\section{Shear stress in a die-attach joint held flat}

\subsection{Premises and conventions}

A silicon die (layer 1) lies above an organic laminate (layer 2), and an adhesive joins them over $-L<x<L$. The $z$ axis points upward from laminate to die. The problem is that of a strip: all fields depend on $x$ and forces are counted per unit width in $y$. Tensile stress and extension are positive. The premises are as follows.

\begin{enumerate}
\item The clamp keeps both layers flat. It supplies the normal forces needed for this and no tangential force. With zero curvature, the axial displacement $u_i(x)$ of layer $i$ is taken as uniform through its thickness $h_i$.
\item Each layer is linear elastic with Young's modulus $E_i$ along $x$. The lateral stresses $\sigma_{yy}$ and $\sigma_{zz}$ are left out of its axial stress--strain law.
\item The adhesive has thickness $h_a$ and shear modulus $G_a$. It carries shear but no axial stress, and its shear strain is uniform through its thickness.
\item The assembly is free of stress at the cure temperature $T_c$. It is then brought to $T_f$ in the clamp, with constant elastic moduli and expansion coefficients $\alpha_i$.
\item The ends of the layers carry no axial force.
\end{enumerate}

If the laminate extends beyond the die, its overhang has a free end and no tangential load. Axial equilibrium then makes the force in the overhang zero, so the last premise also holds for the laminate at $x=\pm L$.

The free strains and their mismatch are
\begin{equation}
\varepsilon_i=\alpha_i(T_f-T_c),\qquad
\Delta\varepsilon=\varepsilon_1-\varepsilon_2=(\alpha_1-\alpha_2)(T_f-T_c).
\label{eq:mismatch}
\end{equation}

\subsection{Equilibrium, elasticity and compatibility}

Let $N_i(x)$ be the axial force per unit width in layer $i$, and let $\tau=\sigma_{xz}$ be the shear stress in the adhesive. Because the adhesive has no axial stress, its equilibrium along $x$ reads $\partial\tau/\partial z=0$. The same $\tau(x)$ therefore acts at both interfaces.

The lower face of the die has outward normal $-z$, so the adhesive exerts the traction $-\tau$ on it along $x$. On the upper face of the laminate the traction is $+\tau$. The balance of a slice of length $dx$ in each layer gives
\begin{equation}
\frac{dN_1}{dx}=\tau,\qquad \frac{dN_2}{dx}=-\tau .
\label{eq:balance}
\end{equation}
Hence $N_1+N_2$ is constant. It vanishes at the ends, so $N_2=-N_1$ everywhere in the joint.

The total axial strain of each layer is the sum of its free and elastic strains:
\begin{equation}
\frac{du_1}{dx}=\varepsilon_1+\frac{N_1}{E_1h_1},\qquad
\frac{du_2}{dx}=\varepsilon_2-\frac{N_1}{E_2h_2}.
\label{eq:strain}
\end{equation}

Since the joint stays flat, the vertical displacement does not vary with $x$ and adds nothing to the shear strain of the adhesive. That strain is $(u_1-u_2)/h_a$. With the shear compliance $K$ of the joint,
\begin{equation}
K\tau=u_1-u_2,\qquad K=\frac{h_a}{G_a}.
\label{eq:adhesive}
\end{equation}

Differentiating (\ref{eq:adhesive}) and inserting (\ref{eq:strain}) gives
\begin{equation}
K\frac{d\tau}{dx}=\Delta\varepsilon+C N_1,\qquad
C=\frac{1}{E_1h_1}+\frac{1}{E_2h_2}.
\label{eq:first}
\end{equation}
One more differentiation, with $dN_1/dx=\tau$ from (\ref{eq:balance}), eliminates the force:
\begin{equation}
\frac{d^2\tau}{dx^2}=k^2\tau,\qquad k^2=\frac{C}{K}.
\label{eq:ode}
\end{equation}
The mismatch has dropped out of the differential equation because it is independent of $x$. It returns through the end conditions: setting $N_1(\pm L)=0$ in (\ref{eq:first}) gives
\begin{equation}
\left.\frac{d\tau}{dx}\right|_{x=\pm L}=\frac{\Delta\varepsilon}{K}.
\label{eq:bc}
\end{equation}

\subsection{Solution}

The general solution of (\ref{eq:ode}) is $\tau=A\sinh kx+B\cosh kx$. The two conditions (\ref{eq:bc}) become
\begin{equation}
k\left(A\cosh kL\pm B\sinh kL\right)=\frac{\Delta\varepsilon}{K}.
\end{equation}
Their difference is $2kB\sinh kL=0$. Since $kL>0$, it follows that $B=0$. Their sum then fixes $A=\Delta\varepsilon/(Kk\cosh kL)$, and
\begin{equation}
\boxed{\;\tau(x)=\frac{\Delta\varepsilon}{Kk}\,\frac{\sinh kx}{\cosh kL}\;}
\label{eq:result}
\end{equation}

The axial force follows from (\ref{eq:first}), with $K\,d\tau/dx=\Delta\varepsilon\cosh kx/\cosh kL$:
\begin{equation}
N_1(x)=-\frac{\Delta\varepsilon}{C}\left(1-\frac{\cosh kx}{\cosh kL}\right).
\label{eq:force}
\end{equation}
It vanishes at both ends. Its derivative is $\Delta\varepsilon\,k\sinh kx/(C\cosh kL)$, which equals $\tau$ because $C=Kk^2$. Both the equilibrium equation and the end conditions are thus satisfied.

\subsection{Edge stress and transfer length}

The function $\sinh kx$ is odd and increasing, so $|\tau|$ is zero at the centre and largest at the ends. At $x=L$,
\begin{equation}
\tau(L)=\tau_\infty\tanh kL,\qquad
\tau_\infty=\frac{\Delta\varepsilon}{Kk}=\frac{\Delta\varepsilon}{\sqrt{KC}}
=\Delta\varepsilon\sqrt{\frac{G_a}{h_aC}} .
\label{eq:edge}
\end{equation}
The approach to saturation is given by
\begin{equation}
1-\frac{\tau(L)}{\tau_\infty}=1-\tanh kL=\frac{2}{e^{2kL}+1}.
\label{eq:defect}
\end{equation}
For $kL\gg1$ the edge stress therefore tends to $\tau_\infty$, which does not depend on the length of the joint. In the opposite limit, $kL\to0$, the relation $\tanh kL\to kL$ gives $\tau(L)\to\Delta\varepsilon\,L/K$: the edge stress is then proportional to length.

At a distance $s$ inward from the right end, with $0\le s\le L$,
\begin{equation}
\frac{\tau(L-s)}{\tau(L)}=\frac{\sinh k(L-s)}{\sinh kL}
=e^{-ks}\,\frac{1-e^{-2k(L-s)}}{1-e^{-2kL}} .
\label{eq:decay}
\end{equation}
The last fraction does not exceed 1, so the shear stress falls at least as fast as $e^{-ks}$. The length $1/k=\sqrt{K/C}$ is the transfer length. By (\ref{eq:edge}), doubling $h_a$ at fixed $G_a$ and $C$ divides $\tau_\infty$ by $\sqrt2$ and multiplies the transfer length by $\sqrt2$.

\subsection{Young's modulus of the die}

Let the strip of silicon have its length along $[100]$ and its other edges along the remaining cube axes. Under uniaxial stress the two transverse elastic strains are equal. Call them $e_t$ and the axial elastic strain $e$. Zero transverse stress requires
\begin{equation}
C_{12}e+(C_{11}+C_{12})e_t=0 .
\end{equation}
Inserting $e_t$ into $\sigma_{xx}=C_{11}e+2C_{12}e_t$ gives
\begin{equation}
E_1=\frac{\sigma_{xx}}{e}=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}
=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}} .
\label{eq:young}
\end{equation}

\subsection{Numerical illustration: silicon die on a clamped laminate}

A die strip of half-length $L=$ 5 mm and thickness $h_1=$ 0.3 mm is bonded to a laminate of thickness $h_2=$ 0.8 mm by an adhesive of thickness $h_a=$ 25 $\mu$m. The joint cures at $T_c=$ 420 K and cools in the clamp to $T_f=$ 300 K.

For silicon, the compiled values are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018), and $\alpha_1=$ 2.6 ppm/K at 293 K (Kaye and Laby Online, NPL). They are used as constants over the cooling interval. The laminate is a model material with assumed modulus $E_2=$ 20 GPa and assumed expansion coefficient $\alpha_2=$ 16 ppm/K. The adhesive has an assumed shear modulus $G_a=$ 0.5 GPa.

Equation (\ref{eq:young}) gives $E_1=$ 130 GPa. The remaining steps are:
\begin{itemize}
\item Mismatch, from (\ref{eq:mismatch}): $\Delta\varepsilon=$ 0.00161. It is positive because the laminate has the larger expansion coefficient and the temperature falls.
\item Compliances, from (\ref{eq:adhesive}) and (\ref{eq:first}): $K=$ 0.0500 $\mu$m/MPa and $C=$ 0.0881 (GPa\,mm)$^{-1}$.
\item Transfer length, from (\ref{eq:ode}): $1/k=$ 0.753 mm, so that $kL=$ 6.64.
\item Edge shear stress, from (\ref{eq:edge}): $\tau(L)=$ 24.2 MPa.
\end{itemize}

By (\ref{eq:defect}), the edge stress falls short of $\tau_\infty$ by a fraction of 3.4 × 10⁻⁶; this joint is in the saturated regime. One transfer length inward from the end, (\ref{eq:decay}) gives a shear stress of 8.91 MPa.

The edge stress $\tau(L)$ follows the short-joint limit $\Delta\varepsilon\,L/K$ at small half-lengths and the long-joint limit $\tau_\infty$ at large ones. All three are plotted against $L$ for the materials above, with $h_1=$ 0.3 mm, $h_2=$ 0.8 mm, $h_a=$ 25 $\mu$m and cooling from 420 K to 300 K. The two limits cross where $L$ equals the transfer length, 0.753 mm, and there the full result is 0.762 of $\tau_\infty$.

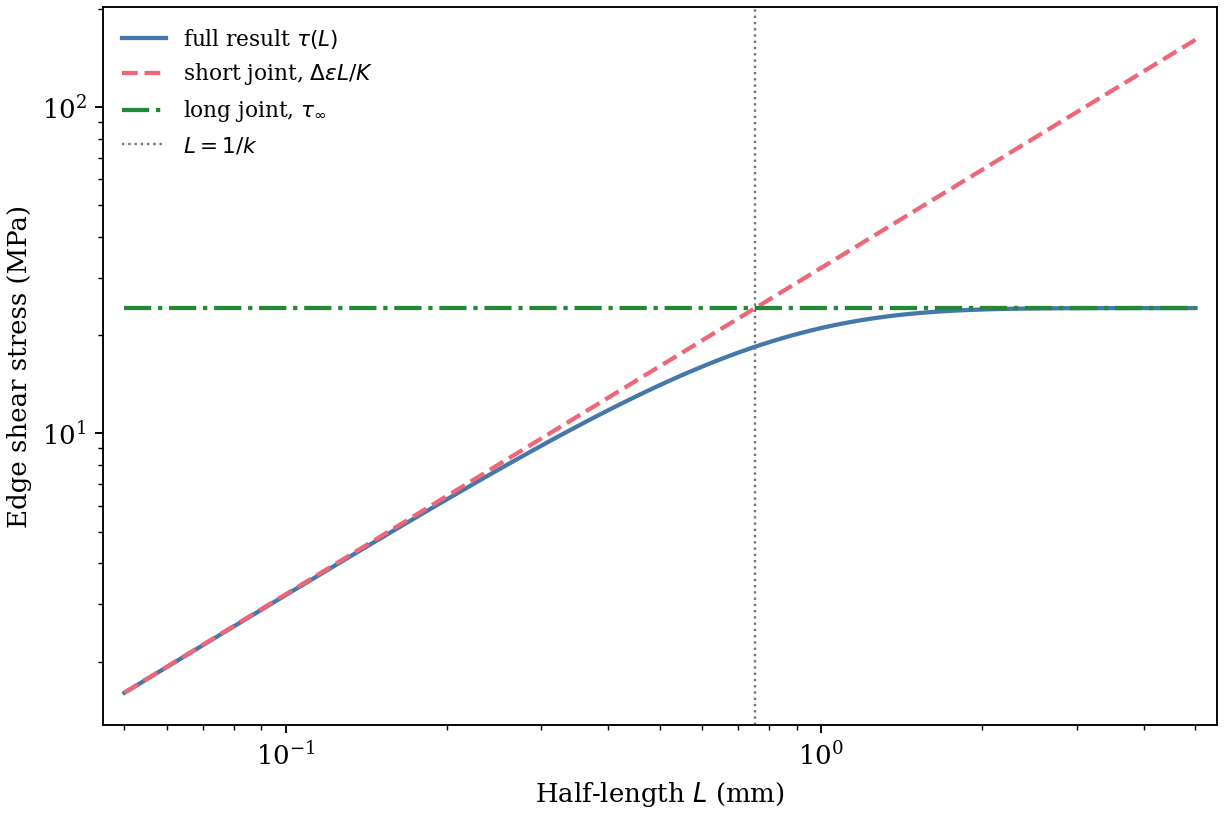

The positive sign of $\tau(L)$ means that the adhesive pulls the right end of the die toward the centre. Accordingly, (\ref{eq:force}) gives a compressive force at the centre, with mean die stress $N_1(0)/h_1=$ −60.7 MPa. These stresses belong to the model joint with the assumed laminate and adhesive parameters.